# Hole band edges of biaxially strained silicon

## 1. Premises and conventions

- Energies are electron energies, so the highest valence edge is the lowest-energy hole state.
- The edges are those of a uniformly strained crystal at $\mathbf k=0$. Confinement energies are not included.
- The model space holds the three valence orbitals $|X\rangle,|Y\rangle,|Z\rangle$ times spin: six states. Under the tetrahedral point group of an atomic site the orbitals transform as the components of a vector. Coupling to other bands enters through the parameters.
- Strain acts to first order and leaves the spin-orbit coupling unchanged.
- The strain is biaxial in the (001) plane: $\varepsilon_{xx}=\varepsilon_{yy}$, no shear, stretching positive.
- The zero of energy is the mean of the six levels in the strained crystal. The common shift by the volume change is thereby absorbed.

Two energies describe the problem: the spin-orbit gap $\Delta>0$ of the unstrained crystal and

$$\delta = 2b\,(\varepsilon_{zz}-\varepsilon_{xx}),$$

where $b$ is the deformation potential defined in step 2.

## 2. Strain term

A twofold rotation about $x$ keeps $|X\rangle$ and reverses $|Y\rangle$ and $|Z\rangle$. The strain is unchanged by it, so $\langle X|H_\varepsilon|Y\rangle=\langle X|H_\varepsilon|Z\rangle=0$. The rotation about $y$ removes $\langle Y|H_\varepsilon|Z\rangle$ in the same way.

For the diagonal elements, cubic symmetry leaves two constants $l,m$:

$$\langle X|H_\varepsilon|X\rangle = l\,\varepsilon_{xx}+m(\varepsilon_{yy}+\varepsilon_{zz}),\quad\text{and cyclic}.$$

With $\varepsilon_{yy}=\varepsilon_{xx}$, the $X$ and $Y$ energies are equal, and

$$E_Z-E_X=(l-m)(\varepsilon_{zz}-\varepsilon_{xx}).$$

The mean is $\bar E=(2E_X+E_Z)/3$. Define $b=(l-m)/3$. Then

$$E_Z-\bar E=\tfrac23(E_Z-E_X)=\delta,\qquad E_X-\bar E=E_Y-\bar E=-\tfrac{\delta}{2}.$$

Let $\mathbf L$ be the dimensionless angular momentum matrices for $L=1$, acting on the orbitals as on vector components. Since $L_z^2=0$ on $|Z\rangle$ and $L_z^2=1$ on $|X\rangle,|Y\rangle$,

$$H_\varepsilon-\bar E=\delta\left(1-\tfrac32L_z^2\right).$$

## 3. Spin-orbit term

The spin-orbit term is linear in the Pauli matrices $\boldsymbol\sigma$ and invariant under joint rotations of the point group. In this space it has the form $\lambda\,\mathbf L\cdot\boldsymbol\sigma$.

With $\mathbf J=\mathbf L+\boldsymbol\sigma/2$,

$$\mathbf L\cdot\boldsymbol\sigma=\mathbf J^2-\mathbf L^2-\tfrac34=j(j+1)-\tfrac{11}{4}.$$

This is $1$ for $j=3/2$ and $-2$ for $j=1/2$. The gap is $3\lambda=\Delta$, so $\lambda=\Delta/3$. The trace is $4\cdot1+2\cdot(-2)=0$: spin-orbit coupling leaves the mean energy in place.

The full Hamiltonian is

$$H=\frac{\Delta}{3}\,\mathbf L\cdot\boldsymbol\sigma+\delta\left(1-\tfrac32L_z^2\right).$$

## 4. Reduction to blocks

$J_z$ commutes with $\mathbf L\cdot\boldsymbol\sigma$ and with $L_z^2$, hence with $H$. Use states $|m_L,s\rangle$ with

$$|{\pm1}\rangle=\mp\frac{|X\rangle\pm i|Y\rangle}{\sqrt2},\qquad |0\rangle=|Z\rangle,$$

and write, with $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$,

$$\mathbf L\cdot\boldsymbol\sigma=L_z\sigma_z+L_+\sigma_-+L_-\sigma_+.$$

**Sector $J_z=3/2$.** It holds the single state $|{+1},\uparrow\rangle$, where $\mathbf L\cdot\boldsymbol\sigma=1$ and $L_z^2=1$. This is the heavy-hole (HH) edge:

$$E_{HH}=\frac{\Delta}{3}-\frac{\delta}{2}.$$

**Sector $J_z=1/2$.** It holds $|{+1},\downarrow\rangle$ and $|0,\uparrow\rangle$.

- Diagonal values of $\mathbf L\cdot\boldsymbol\sigma$: $-1$ and $0$.
- Off-diagonal value: $L_-\sigma_+|{+1},\downarrow\rangle=\sqrt2\,|0,\uparrow\rangle$ gives $\sqrt2$.

The block is therefore

$$B=\begin{pmatrix}-\dfrac{\Delta}{3}-\dfrac{\delta}{2} & \dfrac{\sqrt2\,\Delta}{3}\\ \dfrac{\sqrt2\,\Delta}{3} & \delta\end{pmatrix}.$$

Time reversal maps $J_z$ to $-J_z$, so the negative sectors repeat these energies. Each edge is doubly degenerate.

## 5. Eigenvalues

Half the trace of $B$ is $-\Delta/6+\delta/4$. The splitting $R$ of its eigenvalues obeys

$$R^2=\left(\frac{3\delta}{2}+\frac{\Delta}{3}\right)^2+4\cdot\frac{2\Delta^2}{9}
=\frac{9\delta^2}{4}+\Delta\delta+\frac{\Delta^2}{9}+\frac{8\Delta^2}{9}.$$

Hence

$$\boxed{E_{LH,SO}=-\frac{\Delta}{6}+\frac{\delta}{4}\pm\frac12\sqrt{\Delta^2+\Delta\delta+\frac94\delta^2}}$$

with the upper sign for the light hole (LH) and the lower sign for the split-off (SO) edge. Together with $E_{HH}$ this is the full spectrum.

**Labels.** At $\delta=0$ the two signs give $\Delta/3$ and $-2\Delta/3$, the $j=3/2$ and $j=1/2$ levels. Moreover

$$R^2=\left(\Delta+\tfrac{\delta}{2}\right)^2+2\delta^2>0,$$

so the two branches do not meet as $\delta$ varies, and the labels carry over continuously. At finite strain they name branches, not states of fixed $j$.

## 6. Order of the edges and limits

**$\delta>0$.** The last form of $R^2$ gives $R>\Delta+\delta/2$, so

$$E_{LH}-E_{HH}=-\frac{\Delta}{2}+\frac{3\delta}{4}+\frac R2>\delta.$$

Also $R^2-(3\delta/2-\Delta)^2=4\Delta\delta>0$, so

$$E_{HH}-E_{SO}=\frac12\left(\Delta-\frac{3\delta}{2}+R\right)>0.$$

The order is LH, HH, SO from the top.

**$\delta<0$.** Here $(\Delta-3\delta/2)^2-R^2=-4\Delta\delta>0$. Then $R<\Delta-3\delta/2$, and HH lies above LH.

The plot below shows the three edges against the strain energy, both in units of $\Delta$, with energies measured from the mean of the six levels. The HH and LH edges cross at $\delta=0$, where the topmost edge changes from HH to LH, while the SO edge stays lowest on both sides.

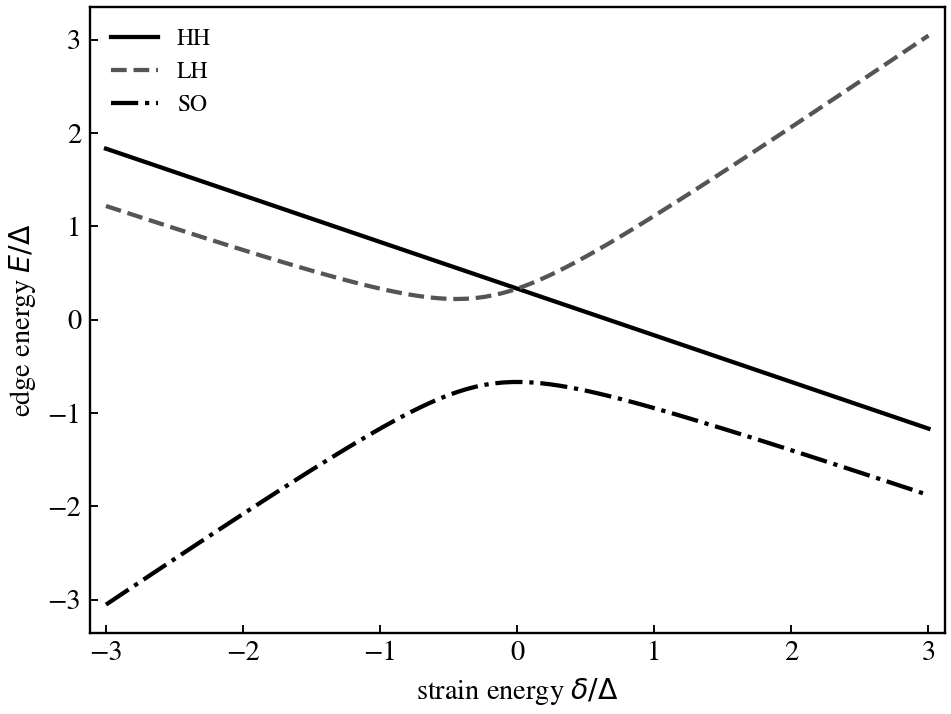

**Small strain, $|\delta|\ll\Delta$.** Expanding the root gives $R=\Delta+\delta/2+\delta^2/\Delta+\dots$, so

$$E_{LH}=\frac{\Delta}{3}+\frac{\delta}{2}+\frac{\delta^2}{2\Delta}+\dots,\qquad E_{SO}=-\frac{2\Delta}{3}-\frac{\delta^2}{2\Delta}+\dots$$

**No spin-orbit coupling, $\Delta\to0$, $\delta>0$.** The edges become $\delta,-\delta/2,-\delta/2$, the orbital energies of step 2.

**Orbital character.** The matrix $P=(B-E_{SO})/R$ has eigenvalue 1 on the LH state and 0 on the SO state, so it projects onto LH. Its lower diagonal element is the weight of $|Z\rangle$ in LH:

$$w_Z=\frac{\delta-E_{SO}}{R}=\frac12\left[1+\frac{3\delta/2+\Delta/3}{R}\right].$$

At $\delta=0$ this is $2/3$.

## 7. Strain in the well

The in-plane strain $\varepsilon_{xx}=\varepsilon$ is set by the substrate. The layer carries no stress along its normal:

$$C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0\quad\Rightarrow\quad\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .$$

Therefore

$$\delta=-2b\,\varepsilon\left(1+\frac{2C_{12}}{C_{11}}\right).$$

For $b<0$, $C_{11},C_{12}>0$ and a stretched layer, $\delta>0$: the light hole is on top.

## 8. Illustration: Si well on Si$_{1-x}$Ge$_x$

Take a model well on a relaxed substrate with $x$ = 0.3.

**Inputs**

- In-plane strain $\varepsilon=fx$, a linear law assumed for the model, with an assumed $f$ = 4 %.
- Assumed deformation potential $b$ = −2.2 eV.
- $\Delta$ = 0.044 eV for Si at 300 K (compiled value, Ioffe Institute NSM archive).
- $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa for Si (compiled values, Oses 2018, temperature not stated).

**Strain.** $\varepsilon$ = 1.20 % and $\varepsilon_{zz}$ = −0.926 %.

**Strain energy.** $\delta$ = 93.6 meV, larger than $\Delta$. The full root is therefore used in place of the small-strain expansion. It is $R$ = 160 meV.

**Edges from the mean valence energy**

| Edge | Energy (meV) |
|---|---|
| LH | 96.3 |
| HH | −32.1 |
| SO | −64.2 |

The topmost valence edge of the model well is the light-hole edge, 128 meV above the heavy-hole edge. The weight of $|Z\rangle$ in it is 0.983, compared with $2/3$ at zero strain. These results rest on the assumed $f$ and $b$ and belong to the model well.